# Where an electron's first direction leads

Release an electron along $+x$ in a plane sprinkled with fixed charges, with a magnetic field of 10 T normal to the plane. Collisions change its direction but not its speed. Repeat the release many times with different arrangements of the charges, and average the position at each instant. The purple path in panel (a) is this average for an electron of energy $4kT$ at 300 K.

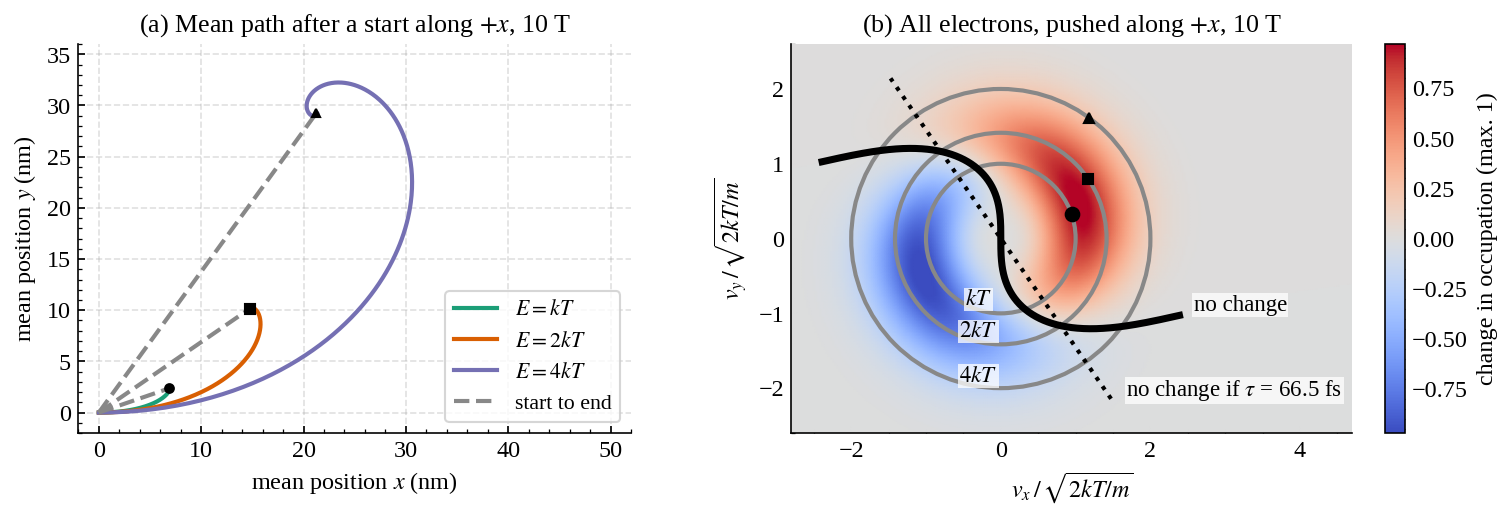

## A path that stops

The field turns the mean velocity at the rate $\omega=eB/m$, while collisions shrink it as $e^{-t/\tau}$. Where the purple path runs vertically for the first time, the mean velocity has made a quarter turn. Each electron is still moving at full speed when the path ends at the triangle, but its direction no longer holds any memory of the start.

Adding up the mean velocity over all times gives the total displacement, whose components obey

$$\frac{\Delta y}{\Delta x}=\omega\tau .$$

The speed has cancelled, so the slope of a dashed line acts as a clock. For the triangle it is about $29/21=1.38$. With $m=0.17\,m_e$, $\omega=1.03\times10^{13}\ \text{s}^{-1}$, and so $\tau\approx130$ fs.

Now take the slope to the circle, which belongs to an electron with a quarter of the energy. Comparing the two slopes shows how $\tau$ depends on energy: fast electrons are deflected less by the charges, and here $\tau$ is proportional to $E$.

## The same angle in a steady current

Panel (b) shows velocities instead of positions. Each grey ring holds the electrons of one energy, and a steady force now pushes all of them along $+x$. The force keeps creating a surplus of electrons moving along $+x$ and a deficit of those moving the opposite way. Each new surplus then turns and fades, just as the mean velocity did in panel (a).

At any moment, surpluses of all ages are present together. Summing over their ages is the same sum that gave the displacement. On each ring, the surplus is therefore centred on the direction of the matching dashed line, where the black symbol sits. The occupation is unchanged at right angles to it.

Because $\tau$ grows with energy, this "no change" direction rotates from ring to ring and draws the thick S-shaped curve. A single $\tau$ for all electrons would give a straight line, such as the dotted one for 66.5 fs. Away from the centre, the two cross on the ring whose electrons have half the triangle's relaxation time. Find that ring, and check its energy against $\tau\propto E$.

The proportionality holds for weak, independent scattering by unscreened charges in the plane. The mass and the charge density used here are rough values for a single layer of InSe in HfO$_2$. In a real channel of this kind the scattering is not weak, and lattice vibrations add to it, so these times belong to the model.